# Cloude decomposition: from a Mueller matrix to at most four Jones systems

## Conventions

Fields vary as $e^{-i\omega t}$. A beam is the column $E=(E_x,E_y)^{\mathsf T}$, with the same fixed axes $x,y$ for incoming and outgoing light. A star denotes the complex conjugate and a dagger the conjugate transpose. The Pauli matrices are ordered as

$$\sigma_0=\begin{pmatrix}1&0\\0&1\end{pmatrix},\quad \sigma_1=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad \sigma_2=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \sigma_3=\begin{pmatrix}0&-i\\i&0\end{pmatrix}.$$

They are Hermitian and obey $\operatorname{tr}(\sigma_i\sigma_j)=2\delta_{ij}$. The coherency matrix $\rho$ is the time average of $EE^\dagger$, and it is related to the Stokes parameters by

$$s_i=\operatorname{tr}(\sigma_i\rho),\qquad \rho=\tfrac12\sum_{j=0}^3 s_j\sigma_j .$$

A Mueller matrix $M$ has real entries $m_{ij}$, with $i,j=0,\dots,3$, and acts as $s'=Ms$. A **Jones system** acts as $E'=TE$, where $T$ is any complex $2\times2$ matrix; no bound is placed on its gain. Its Mueller matrix is written $M(T)$. A **mixture** of Jones systems is

$$M=\sum_n p_n M(T_n),\qquad p_n\ge0,$$

or the corresponding integral. It describes several output beams that come from one input and whose powers add at the detector.

## Problem 1. A single Jones system

Find $M(T)$, write its entries as quadratic forms in the entries of $T$, and show that fully polarised light stays fully polarised.

**Solution.** The output has $\rho'=T\rho T^\dagger$. Inserting the expansion of $\rho$ into $s_i'=\operatorname{tr}(\sigma_i\rho')$ gives

$$m_{ij}=\tfrac12\operatorname{tr}(\sigma_iT\sigma_jT^\dagger).$$

Stack the rows of $T$ into the column $t=\operatorname{vec}T=(T_{xx},T_{xy},T_{yx},T_{yy})^{\mathsf T}$. With this ordering, $\operatorname{vec}(UXV)=(U\otimes V^{\mathsf T})\operatorname{vec}X$ and $\operatorname{tr}(X^\dagger V)=(\operatorname{vec}X)^\dagger\operatorname{vec}V$. Since $\sigma_j^{\mathsf T}=\sigma_j^*$,

$$m_{ij}=\tfrac12\,t^\dagger\Gamma_{ij}\,t,\qquad \Gamma_{ij}=\sigma_i\otimes\sigma_j^* .\tag{1}$$

Fully polarised light is defined by $s_0^2-s_1^2-s_2^2-s_3^2=4\det\rho=0$. Because $\det\rho'=|\det T|^2\det\rho$, a Jones system preserves this condition. In this sense it is nondepolarising.

## Problem 2. The Hermitian matrix

For any real $4\times4$ matrix $M$ define

$$H=\tfrac14\sum_{i,j=0}^3 m_{ij}\,\sigma_i\otimes\sigma_j^* .\tag{2}$$

Show that $H$ determines $M$, and find $H$ for a Jones system.

**Solution.** The sixteen matrices $\Gamma_{ij}$ are Hermitian, so $H$ is Hermitian. The trace of a Kronecker product is the product of the traces, which gives

$$\operatorname{tr}(\Gamma_{ij}\Gamma_{kl})=4\delta_{ik}\delta_{jl}.$$

The $\Gamma_{ij}$ are therefore an orthogonal basis of the sixteen-dimensional real space of Hermitian $4\times4$ matrices. The map (2) is linear and one-to-one, with

$$m_{ij}=\operatorname{tr}(\Gamma_{ij}H),\qquad m_{00}=\operatorname{tr}H,\qquad \|M\|^2\equiv\sum_{i,j}m_{ij}^2=4\operatorname{tr}H^2 .\tag{3}$$

Equation (1) can be written $m_{ij}=\operatorname{tr}(\Gamma_{ij}\,\tfrac12tt^\dagger)$. Comparison with (3) gives

$$H(T)=\tfrac12\,tt^\dagger .\tag{4}$$

A nonzero Jones system thus has a positive semidefinite $H$ of rank one. An overall phase of $T$ drops out.

## Problem 3. The decomposition

Prove that $M$ is a mixture of Jones systems if and only if $H$ is positive semidefinite, and that four components suffice.

**Solution.** Suppose that $M$ is a mixture. Linearity and (4) give $H=\tfrac12\sum_np_nt_nt_n^\dagger$. For every complex column $v$,

$$v^\dagger Hv=\tfrac12\sum_np_n\,|t_n^\dagger v|^2\ge0 .$$

The same argument holds with an integral in place of the sum.

Conversely, suppose that $H$ is positive semidefinite. The spectral theorem gives

$$H=\sum_{k=1}^4\lambda_ku_ku_k^\dagger,\qquad \lambda_1\ge\lambda_2\ge\lambda_3\ge\lambda_4\ge0,$$

with orthonormal $u_k$. Define $T_k$ by $\operatorname{vec}T_k=\sqrt2\,u_k$. Then $H(T_k)=u_ku_k^\dagger$ by (4), and inverting the linear map (2) yields the **Cloude decomposition**

$$\boxed{M=\sum_{k=1}^4\lambda_k\,M(T_k),\qquad \operatorname{tr}(T_k^\dagger T_l)=2\delta_{kl}.}\tag{5}$$

This is a mixture, which completes the proof. Each $M(T_k)$ has upper left entry 1, and $\sum_k\lambda_k=m_{00}$. For $M\ne0$, the weights $w_k=\lambda_k/m_{00}$ are the shares of the output power under unpolarised illumination.

A sum of $n$ matrices of rank one has rank at most $n$. The rank of $H$ is therefore the smallest number of Jones systems that reproduces $M$.

A nondegenerate eigenvalue fixes its $T_k$ up to a phase. The mixture itself is not unique: replacing two columns $t_1,t_2$ by $(t_1\pm t_2)/\sqrt2$ leaves $t_1t_1^\dagger+t_2t_2^\dagger$ unchanged. Hence $M$ does not determine which beams were added to produce it.

## Problem 4. Diagonal Mueller matrices

Decompose $M=\operatorname{diag}(1,d_1,d_2,d_3)$. Is every matrix that maps physical Stokes vectors to physical Stokes vectors a mixture?

**Solution.** Each Pauli matrix commutes with itself and with $\sigma_0$, and distinct members of $\sigma_1,\sigma_2,\sigma_3$ anticommute. Problem 1 then shows that $M(\sigma_0)$ is the identity and that

$$M(\sigma_1)=\operatorname{diag}(1,1,-1,-1),\quad M(\sigma_2)=\operatorname{diag}(1,-1,1,-1),\quad M(\sigma_3)=\operatorname{diag}(1,-1,-1,1).$$

Solving $M=\sum_k\mu_kM(\sigma_k)$ gives

$$\mu_0=\tfrac14(1+d_1+d_2+d_3),\qquad \mu_1=\tfrac14(1+d_1-d_2-d_3),$$

$$\mu_2=\tfrac14(1-d_1+d_2-d_3),\qquad \mu_3=\tfrac14(1-d_1-d_2+d_3).$$

The columns $\operatorname{vec}\sigma_k/\sqrt2$ are orthonormal, so the $\mu_k$ are the eigenvalues of $H$. The complete depolariser, $d_1=d_2=d_3=0$, has four eigenvalues $\tfrac14$ and needs all four components.

The matrix $\operatorname{diag}(1,1,1,-1)$ preserves $s_0$ and $s_1^2+s_2^2+s_3^2$, so it maps physical Stokes vectors to physical ones. The associated matrix $H$ has the eigenvalues $\tfrac12,\tfrac12,\tfrac12,-\tfrac12$. By Problem 3, $\operatorname{diag}(1,1,1,-1)$ is not a mixture, and the answer is no.

## Problem 5. The nearest Jones system

For a mixture, minimise $\|M-M(T)\|$ over $T$. Express the depolarisation index $P$, defined by $P^2=(\|M\|^2-m_{00}^2)/(3m_{00}^2)$, through the weights.

**Solution.** Write $H(T)=\kappa uu^\dagger$ with $u^\dagger u=1$ and $\kappa\ge0$. Equation (3) and the bound $u^\dagger Hu\le\lambda_1$ give

$$\|M-M(T)\|^2=4\left(\operatorname{tr}H^2-2\kappa\,u^\dagger Hu+\kappa^2\right)\ge4\left(\lambda_2^2+\lambda_3^2+\lambda_4^2\right)+4(\kappa-\lambda_1)^2 .$$

The minimum is reached at $u=u_1$ and $\kappa=\lambda_1$. The nearest Jones system is thus the leading term of (5), and

$$\frac{\|M-\lambda_1M(T_1)\|}{m_{00}}=2\sqrt{w_2^2+w_3^2+w_4^2},\qquad P^2=\frac{4\sum_kw_k^2-1}{3}.\tag{6}$$

The second relation follows from $\|M\|^2=4\sum_k\lambda_k^2$. It gives $P=1$ for rank one and $P=0$ for four equal weights.

## Problem 6. One ray on a damascene array

Represent a Cu damascene array by a model of metal lines inlaid in a dielectric, with these premises:

- The lines run along $y$ and extend through the half-space $z>0$, with vacuum at $z<0$.
- The metal is absorbing, with permittivity $\varepsilon_m$ and $\operatorname{Im}\varepsilon_m>0$, and fills a fraction $f>0$ of the pitch. The dielectric has a real permittivity $\varepsilon_d>0$. Both are isotropic and nonmagnetic.
- The pitch is taken so small that the field is uniform across each line and each gap.
- An ideal objective with its axis along $z$ turns each pupil point into a plane wave with angle of incidence $\theta$ and azimuth $\varphi$, measured from $x$. It maps radial polarisation to p and azimuthal polarisation to s, and collects the reflection by the reverse mapping.

Find the Jones matrix $T(\theta,\varphi)$ between the incoming and outgoing pupil fields.

**Solution.** At the sidewalls $E_y$, $E_z$ and the $x$ component of the electric displacement are continuous. Averaging over a pitch gives the tensor $\varepsilon=\operatorname{diag}(\varepsilon_e,\varepsilon_o,\varepsilon_o)$, with

$$\varepsilon_o=f\varepsilon_m+(1-f)\varepsilon_d,\qquad \frac1{\varepsilon_e}=\frac f{\varepsilon_m}+\frac{1-f}{\varepsilon_d}.$$

In units of the vacuum wavenumber the wave vector is $\mathbf k=(a,b,q)$, where $a=\sin\theta\cos\varphi$ and $b=\sin\theta\sin\varphi$. Let $\mathbf h$ be the magnetic field times the vacuum impedance. Maxwell's equations, $\mathbf k\times\mathbf E=\mathbf h$ and $\mathbf k\times\mathbf h=-\varepsilon\mathbf E$, have two decaying solutions with $\operatorname{Im}q>0$:

| Wave | Dispersion | $\mathbf E$ | $(h_y,-h_x)$ |
|---|---|---|---|
| ordinary | $q_o^2=\varepsilon_o-a^2-b^2$ | $(0,\,q_o,\,-b)$ | $(ab,\ \varepsilon_o-a^2)$ |
| extraordinary | $q_e^2=\varepsilon_e(1-a^2/\varepsilon_o)-b^2$ | $(\varepsilon_o-a^2,\,-ab,\,-aq_e)$ | $(\varepsilon_oq_e,\ 0)$ |

Both satisfy $(h_y,-h_x)^{\mathsf T}=Y(E_x,E_y)^{\mathsf T}$ with the admittance matrix

$$Y=\frac1{q_o}\begin{pmatrix}\varepsilon_o-b^2&ab\\ab&\varepsilon_o-a^2\end{pmatrix}+\begin{pmatrix}\eta&0\\0&0\end{pmatrix},\qquad \eta=\frac{\varepsilon_o(q_e-q_o)}{\varepsilon_o-a^2}.$$

Put $c=\cos\theta$ and change to radial and azimuthal axes, which are the columns of

$$R=\begin{pmatrix}\cos\varphi&-\sin\varphi\\\sin\varphi&\cos\varphi\end{pmatrix}.$$

In these axes the first term of $Y$ becomes $\operatorname{diag}(\varepsilon_o/q_o,\,q_o)$. The incident wave in vacuum has admittance $Y_0=\operatorname{diag}(1/c,\,c)$, and the reflected wave has $-Y_0$. A pupil field $e$ corresponds to the tangential field $Qe$, with $Q=\operatorname{diag}(c,1)$, apart from a scalar factor that cancels on the return pass.

Let $e'$ be the outgoing pupil field. Continuity of the tangential fields at $z=0$ requires $Y_0Q(e-e')=R^{\mathsf T}YR\,Q(e+e')$. Multiplying by $Q/c$ gives $e-e'=W(e+e')$, where

$$W=\begin{pmatrix}c\,(\varepsilon_o/q_o+\eta\cos^2\varphi)&-\eta\sin\varphi\cos\varphi\\-\eta\sin\varphi\cos\varphi&(q_o+\eta\sin^2\varphi)/c\end{pmatrix}.$$

Solving for $e'$ and returning to the axes $x,y$ gives

$$T=R\left[2(\sigma_0+W)^{-1}-\sigma_0\right]R^{\mathsf T}.\tag{7}$$

Since $W$ is symmetric, $T_{xy}=T_{yx}$. Under $\varphi\to-\varphi$ or $\varphi\to\pi-\varphi$, the diagonal entries of $T$ are unchanged and $T_{xy}$ changes sign.

## Problem 7. The whole cone

The pupil is filled uniformly, with one input polarisation, up to the numerical aperture $\mathrm{NA}=\sin\theta_{\max}$. The detector adds the powers from all pupil points. Find $M$ and its Cloude components.

**Solution.** The measured matrix is the mixture $M=\langle M(T)\rangle$, where

$$\langle g\rangle=\frac1{\pi\,\mathrm{NA}^2}\int_0^{2\pi}\!d\varphi\int_0^{\theta_{\max}}g\,\sin\theta\cos\theta\,d\theta .$$

Products of a diagonal and an off-diagonal entry of $T$ are odd in $\varphi$ and average to zero. The remaining averages are

$$A=\langle|T_{xx}|^2\rangle,\quad B=\langle|T_{yy}|^2\rangle,\quad C=\langle T_{xx}T_{yy}^*\rangle,\quad D=\langle|T_{xy}|^2\rangle .$$

Equations (4) and (3) then give

$$H=\frac12\begin{pmatrix}A&0&0&C\\0&D&D&0\\0&D&D&0\\C^*&0&0&B\end{pmatrix},$$

$$M=\begin{pmatrix}\frac{A+B}2+D&\frac{A-B}2&0&0\\\frac{A-B}2&\frac{A+B}2-D&0&0\\0&0&\operatorname{Re}C+D&\operatorname{Im}C\\0&0&-\operatorname{Im}C&\operatorname{Re}C-D\end{pmatrix}.$$

The matrix $H$ splits into two $2\times2$ blocks. For $C\ne0$ define $G=\sqrt{(B-A)^2+4|C|^2}$, $\Delta=\arg C$ and $\cos2\Psi=(B-A)/G$, with $0<\Psi<\pi/2$. The outer block has the eigenvalues and Jones matrices

$$\lambda_\pm=\tfrac14(A+B\pm G),$$

$$T_+=\sqrt2\operatorname{diag}(e^{i\Delta}\sin\Psi,\ \cos\Psi),\qquad T_-=\sqrt2\operatorname{diag}(e^{i\Delta}\cos\Psi,\ -\sin\Psi).$$

The inner block has the eigenvalue $\lambda_\times=D$, belonging to $T_\times=\sigma_2$, and the eigenvalue 0, belonging to $\sigma_3$. This zero holds at every aperture, because each ray has $T_{xy}=T_{yx}$ and its column $t$ is orthogonal to $\operatorname{vec}\sigma_3$.

The component $T_\times$ exchanges $x$ and $y$, and $\lambda_\times$ is the reflectance between crossed polarisers aligned with these axes. For the outer block, $\lambda_+\lambda_-=\tfrac14(AB-|C|^2)$. By the Cauchy–Schwarz inequality, $\lambda_-$ is positive unless $T_{xx}$ and $T_{yy}$ keep a fixed ratio across the pupil.

## Problem 8. Numbers for a wide cone

Take the assumed model parameters $\varepsilon_m=-12+2\,i$, $\varepsilon_d=2.25$ and $f=0.5$ at one wavelength. The results belong to this model and are not data for copper. Decompose $M$ for $\mathrm{NA}=0.9$, a cone of half-angle 64.2°, and compare the leading component with the axial ray.

**Solution.** The effective permittivities are $\varepsilon_o=-4.88+1\,i$ and $\varepsilon_e=5.50+0.204\,i$. Numerical quadrature of the averages with (7) gives $A=0.1534$, $B=0.8316$, $D=0.0141$, $\operatorname{Re}C=0.2050$ and $\operatorname{Im}C=-0.2602$. The reflectance for unpolarised light is $m_{00}=0.5066$, and

$$\frac M{m_{00}}=\begin{pmatrix}1& -0.669 &0&0\\ -0.669 & 0.944 &0&0\\0&0& 0.433 & -0.513 \\0&0& 0.513 & 0.377 \end{pmatrix}.$$

The formulas of Problem 7 give the decomposition:

| Component | Eigenvalue | Weight |
|---|---|---|
| $T_+$ | 0.4833 | 0.9539 |
| $T_-$ | 0.0092 | 0.0182 |
| $T_\times=\sigma_2$ | 0.0141 | 0.0278 |
| $\sigma_3$ | 0 | 0 |

Three eigenvalues are positive, so three Jones systems are necessary and sufficient. By (6), the depolarisation index is $P=0.939$. The nearest Jones system is $\lambda_+M(T_+)$, at a distance of $0.0666\,m_{00}$ from $M$.

Input polarised along $x$ has $s=(1,1,0,0)^{\mathsf T}$ and returns as $(A+D,\,A-D,\,0,\,0)^{\mathsf T}$. Its degree of polarisation is $|A-D|/(A+D)=0.832$, although each ray by itself remains fully polarised.

The leading component has $\Psi=22.2^\circ$ and $\Delta=-51.8^\circ$. On the axis, (7) reduces to

$$T=\operatorname{diag}\left(\frac{1-\sqrt{\varepsilon_e}}{1+\sqrt{\varepsilon_e}},\ \frac{1-\sqrt{\varepsilon_o}}{1+\sqrt{\varepsilon_o}}\right).$$

Writing its ratio as $T_{xx}/T_{yy}=e^{i\Delta_0}\tan\Psi_0$ gives $\Psi_0=23.5^\circ$ and $\Delta_0=-47.0^\circ$. Opening the cone on the model array therefore shifts the leading Jones system away from that of the axial ray, and places 4.6 % of the power reflected under unpolarised illumination in two further components.

The plot below shows the angle $\arctan|T_{xx}/T_{yy}|$ of single rays against the pupil radius $\sin\theta$, from (7) with the same model parameters, in the planes $\varphi=0$ and $\varphi=\pi/2$ where $T$ is diagonal. Both curves start at $\Psi_0$ on the axis and move far apart towards the rim, one on each side of the value $\Psi=22.2^\circ$ of the leading component for $\mathrm{NA}=0.9$. The entries $T_{xx}$ and $T_{yy}$ thus keep no fixed ratio across the pupil, which is why $\lambda_-$ is positive.

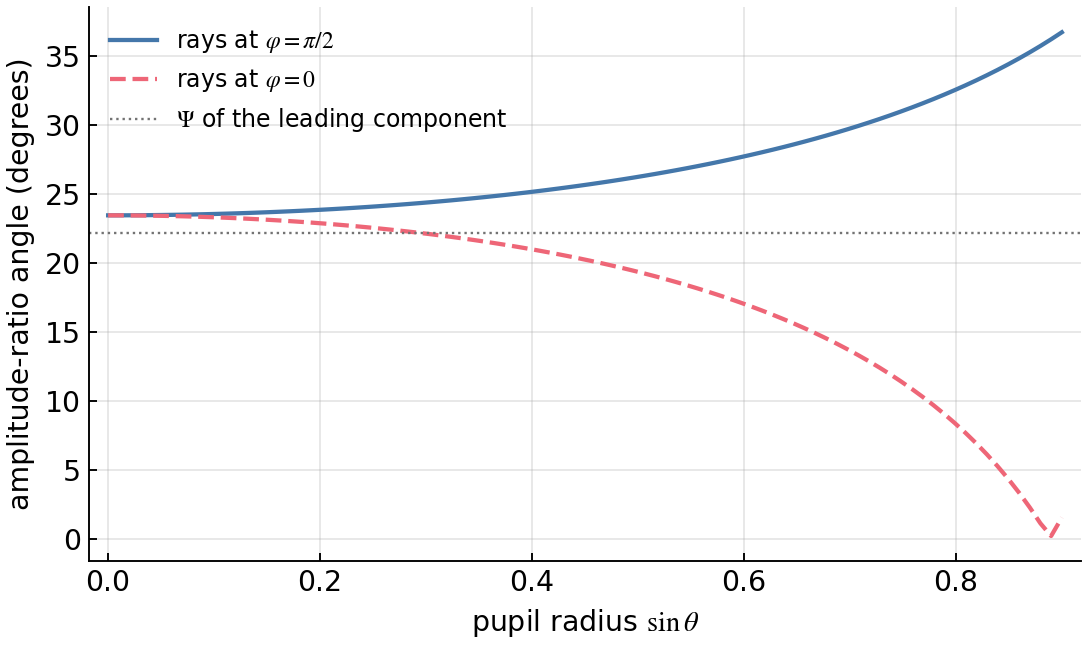

